# Monopoles in the phase space of a four-terminal junction

## The general statement

For a nondegenerate level with normalised eigenvector $u$, of a Hamiltonian smooth in three real parameters, I define $\mathbf A=i\langle u|\nabla u\rangle$ and $\boldsymbol\Omega=\nabla\times\mathbf A$. Flux through the boundary of a volume is counted outward.

I take a closed oriented surface on which the level is nondegenerate and cut it into two patches, N and S, each with a smooth eigenvector. On the seam $u_N=e^{i\chi}u_S$, so $\mathbf A_N-\mathbf A_S=-\nabla\chi$. Stokes' theorem on both patches gives

$$\Phi=\oint_{\partial N}(\mathbf A_N-\mathbf A_S)\cdot \mathrm d\mathbf l=-\oint_{\partial N}\mathrm d\chi=2\pi C. \tag{1}$$

Since $e^{i\chi}$ is single-valued on each seam loop, $C$ is an integer, the Chern number.

Now let $H=\mathbf d\cdot\mathbf J$, with $\mathbf J$ a dimensionless spin and $\theta,\beta$ the polar and azimuthal angles of $\mathbf d$. For projection $m$ along $\mathbf d$ I choose

$$u_N=e^{im\beta}e^{-i\beta J_z}e^{-i\theta J_y}|m\rangle,\qquad u_S=e^{-2im\beta}u_N .$$

The first is smooth away from the south pole, the second away from the north pole. In the northern gauge $A_\theta=0$ and $A_\beta=i\langle u_N|\partial_\beta u_N\rangle=-m(1-\cos\theta)$. The curl is $-m\,\mathbf d/|\mathbf d|^3$, whose flux through a sphere about $\mathbf d=0$ is $-4\pi m$. Equation (1) with $\chi=2m\beta$ gives the same value.

For $H=\mathbf d\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$, the levels $\pm|\mathbf d|$ have $m=\pm\tfrac12$, so in $\mathbf d$ space

$$\boldsymbol\Omega_\pm=\mp\frac{\mathbf d}{2|\mathbf d|^3}.$$

Changing variables to the parameters gives $\Omega_{\pm,3}=\mp\,\mathbf d\cdot(\partial_1\mathbf d\times\partial_2\mathbf d)/(2|\mathbf d|^3)$ and its cyclic permutations. Near a crossing I write $\mathbf d=M\mathbf R$ to first order in the displacement $\mathbf R$, and require $\det M\neq0$. Then

$$\boldsymbol\Omega_\pm=\mp\frac{\det M\;\mathbf R}{2|M\mathbf R|^3},\qquad \Phi_\pm=\mp2\pi\,\operatorname{sgn}\det M. \tag{2}$$

The flux follows because a small sphere about the crossing maps onto a surface enclosing $\mathbf d=0$ once, with its orientation kept or reversed according to the sign of $\det M$. By the inverse function theorem this remains true when the nonlinear terms of $\mathbf d$ are kept. Away from crossings $\nabla\cdot\boldsymbol\Omega=0$, so every surface enclosing this crossing and no other carries the same flux.

## A two-level junction

A crossing needs two levels, and $\mathbf d=0$ imposes three conditions. Four superconducting terminals supply three independent phases, so I fix $\varphi_0=0$ and use $(\varphi_1,\varphi_2,\varphi_3)$ as right-handed coordinates, each modulo $2\pi$.

I take one noninteracting, spin-degenerate orbital of energy $\epsilon$, measured from the chemical potential. In the Nambu basis $(c_\uparrow,c_\downarrow^\dagger)$ its Hamiltonian is $\epsilon\sigma_z$. Terminal $k=0,\dots,3$ is a single site with Hamiltonian $\Delta n_k$, where $n_k=\cos\varphi_k\,\sigma_x+\sin\varphi_k\,\sigma_y$; this fixes my sign convention for the phases. The orbital couples to each terminal by $w\sigma_z$, and a link $t\sigma_z$ joins terminals 0 and 1. The constants $\Delta$, $w$ and $t$ are positive.

Eliminating the terminals at zero energy gives $H=\epsilon\sigma_z-w^2\sum_{kl}\sigma_z(h^{-1})_{kl}\sigma_z$, with $h$ the Hamiltonian of the four terminals and their link. To first order in $t$, the nonzero blocks are $(h^{-1})_{kk}=n_k/\Delta$, $(h^{-1})_{01}=-t\,n_0\sigma_zn_1/\Delta^2$ and its adjoint. Using $\sigma_zn_k=-n_k\sigma_z$ and $n_0n_1+n_1n_0=2\cos\varphi_1$, I obtain $H=\mathbf d\cdot\boldsymbol\sigma$ with

$$d_x+id_y=\Gamma\left(1+e^{i\varphi_1}+e^{i\varphi_2}+e^{i\varphi_3}\right),\qquad d_z=\epsilon-\lambda\cos\varphi_1, \tag{3}$$

where $\Gamma=w^2/\Delta$ and $\lambda=2w^2t/\Delta^2$. I adopt (3) as the model, and everything below concerns its two Andreev levels $\pm|\mathbf d|$.

## The four crossings

Let $|\epsilon|<\lambda$ and $a=\arccos(\epsilon/\lambda)$, so that $0<a<\pi$. The condition $d_z=0$ gives $\varphi_1=\pm a$. The other two conditions read $e^{i\varphi_2}+e^{i\varphi_3}=-1-e^{i\varphi_1}$. Two unit vectors in a plane are fixed, up to exchange, by a nonzero sum, so $(\varphi_2,\varphi_3)$ is $(\pi,\pi+\varphi_1)$ or $(\pi+\varphi_1,\pi)$. There are therefore four crossings.

Differentiating (3) with respect to the phases gives

$$M=\begin{pmatrix}-\Gamma\sin\varphi_1&-\Gamma\sin\varphi_2&-\Gamma\sin\varphi_3\\ \Gamma\cos\varphi_1&\Gamma\cos\varphi_2&\Gamma\cos\varphi_3\\ \lambda\sin\varphi_1&0&0\end{pmatrix},\qquad \det M=\lambda\Gamma^2\sin\varphi_1\sin(\varphi_3-\varphi_2).$$

The link is needed, because $\lambda=0$ makes the determinant vanish identically. With $D=\lambda\Gamma^2\sin^2a=\Gamma^2(\lambda^2-\epsilon^2)/\lambda$, equation (2) predicts these charges for the lower level:

| Crossing | $(\varphi_1,\varphi_2,\varphi_3)$ | $\det M$ | $\Phi_-/2\pi$ |
|---|---|---|---|
| $W_1$ | $(a,\ \pi,\ \pi+a)$ | $+D$ | $+1$ |
| $W_2$ | $(-a,\ \pi,\ \pi-a)$ | $+D$ | $+1$ |
| $W_3$ | $(a,\ \pi+a,\ \pi)$ | $-D$ | $-1$ |
| $W_4$ | $(-a,\ \pi-a,\ \pi)$ | $-D$ | $-1$ |

## The flux without linearising

A plane of fixed $\varphi_3$ is a torus, hence a closed surface. I orient it along $+\varphi_3$ and require that it contain no crossing. On it the lower level has curvature

$$\Omega_{-,3}=\frac{\Gamma^2}{2|\mathbf d|^3}\left[d_z\sin(\varphi_2-\varphi_1)-\lambda\sin\varphi_1\sum_{k=0}^{3}\cos(\varphi_2-\varphi_k)\right]. \tag{4}$$

I integrate this by two-patch matching. Patch N is the strip $a\le\varphi_1\le2\pi-a$, where $d_z\ge0$ and $u_N$ is smooth. Patch S is the remaining strip, where $d_z\le0$ and $u_S$ is smooth. The boundary of N runs towards increasing $\varphi_2$ at $\varphi_1=-a$ and towards decreasing $\varphi_2$ at $\varphi_1=a$. For $m=-\tfrac12$ the transition phase is $\chi=-\beta$, and (1) becomes

$$C(\varphi_3)=\nu(-a)-\nu(a),$$

where $\nu(\varphi_1)$ is the winding number of $d_x+id_y$ about zero as $\varphi_2$ advances by $2\pi$.

By (3), $(d_x+id_y)/\Gamma$ runs anticlockwise round a unit circle centred on $b=1+e^{i\varphi_1}+e^{i\varphi_3}$. Thus $\nu=1$ for $|b|<1$ and $\nu=0$ for $|b|>1$. The deciding quantity factorises:

$$|b|^2-1=8\cos\frac{\varphi_1}{2}\,\cos\frac{\varphi_3}{2}\,\cos\frac{\varphi_1-\varphi_3}{2}.$$

For $0\le\varphi_3<2\pi$, it is negative on $\pi-a<\varphi_3<\pi$ when $\varphi_1=-a$, and on $\pi<\varphi_3<\pi+a$ when $\varphi_1=a$. Therefore

$$C(\varphi_3)=\begin{cases}+1,&\pi-a<\varphi_3<\pi,\\ -1,&\pi<\varphi_3<\pi+a,\\ 0,&|\varphi_3-\pi|>a.\end{cases} \tag{5}$$

## Numbers

I assume the model parameters $\Delta$ = 1 meV, $w$ = 0.2 meV, $t$ = 0.25 meV and $\epsilon$ = 0.005 meV. They give $\Gamma$ = 0.0400 meV, $\lambda$ = 0.0200 meV, $a$ = 1.32 rad and $D$ = 3.00 × 10⁻⁵ meV³. The crossings lie in the planes $\varphi_3$ = 1.82 rad, $\pi$ and 4.46 rad.

I sum the linearised curvature (2) over a sphere, on a grid of 48 × 48 polar and azimuthal angles. The result for $\Phi_-/2\pi$ is 1.000 at $W_1$ and -1.000 at $W_3$.

Summing the full curvature (4) on a uniform torus grid of the same size gives $C$ = 1.000 at $\varphi_3=\pi-a/2$ and $C$ = -1.000 at $\varphi_3=\pi+a/2$. At $\varphi_3=(\pi-a)/2$ it gives $|C|$ = 0. All three agree with (5).

## Comparison with the general statement

The slab between two planes $\varphi_3'<\varphi_3''$ has outward flux $2\pi[C(\varphi_3'')-C(\varphi_3')]$, since its side faces cancel by periodicity. According to (2), $C$ must therefore jump by the sum of $\operatorname{sgn}\det M$ over the crossings passed.

The jumps in (5), which I obtained without using $M$, are $+1$ at $\pi-a$, $-2$ at $\pi$ and $+1$ at $\pi+a$. They equal the charge of $W_2$, the combined charge of $W_3$ and $W_4$, and the charge of $W_1$. Their sum is zero, as periodicity in $\varphi_3$ requires. The upper level has $\chi=+\beta$, so all its fluxes are reversed.

The Chern number of the lower level forms a staircase in $\varphi_3$, stepping by the enclosed charge each time the torus passes a marked plane of crossings. The line is the two-patch result (5) for $\epsilon$ = 0.005 meV and $\lambda$ = 0.0200 meV. The three points, the grid sums of the full curvature (4) with $\Gamma$ = 0.0400 meV, lie on its plateaus.

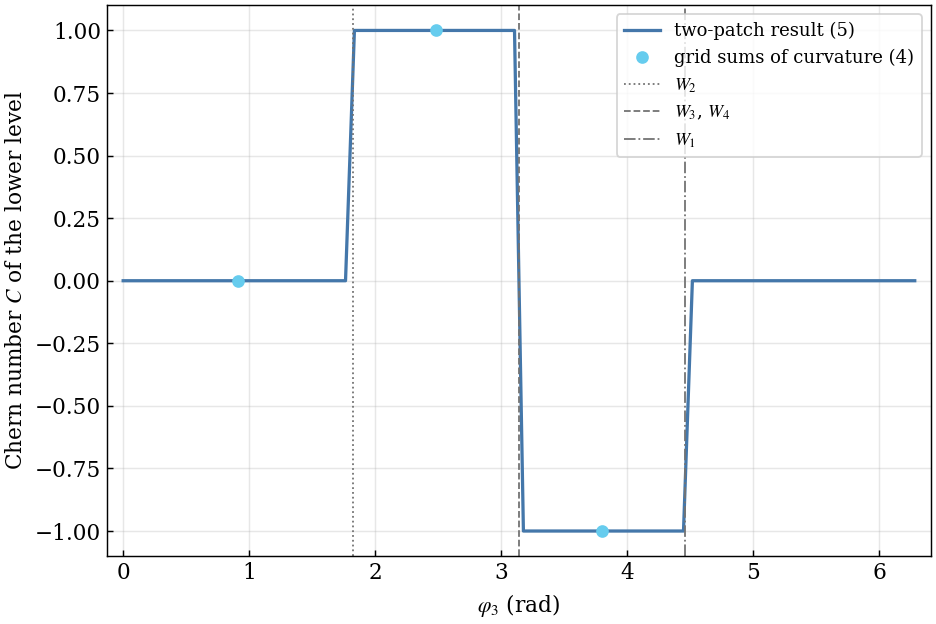

Within $|\epsilon|<\lambda$, changing $\epsilon$ moves the crossings and leaves each charge fixed. As $\epsilon\to\lambda$ the four meet at $(0,\pi,\pi)$ with total charge zero. For $\epsilon>\lambda$, $d_z$ is positive everywhere, $u_N$ covers every torus without a seam, and $C=0$ for all $\varphi_3$.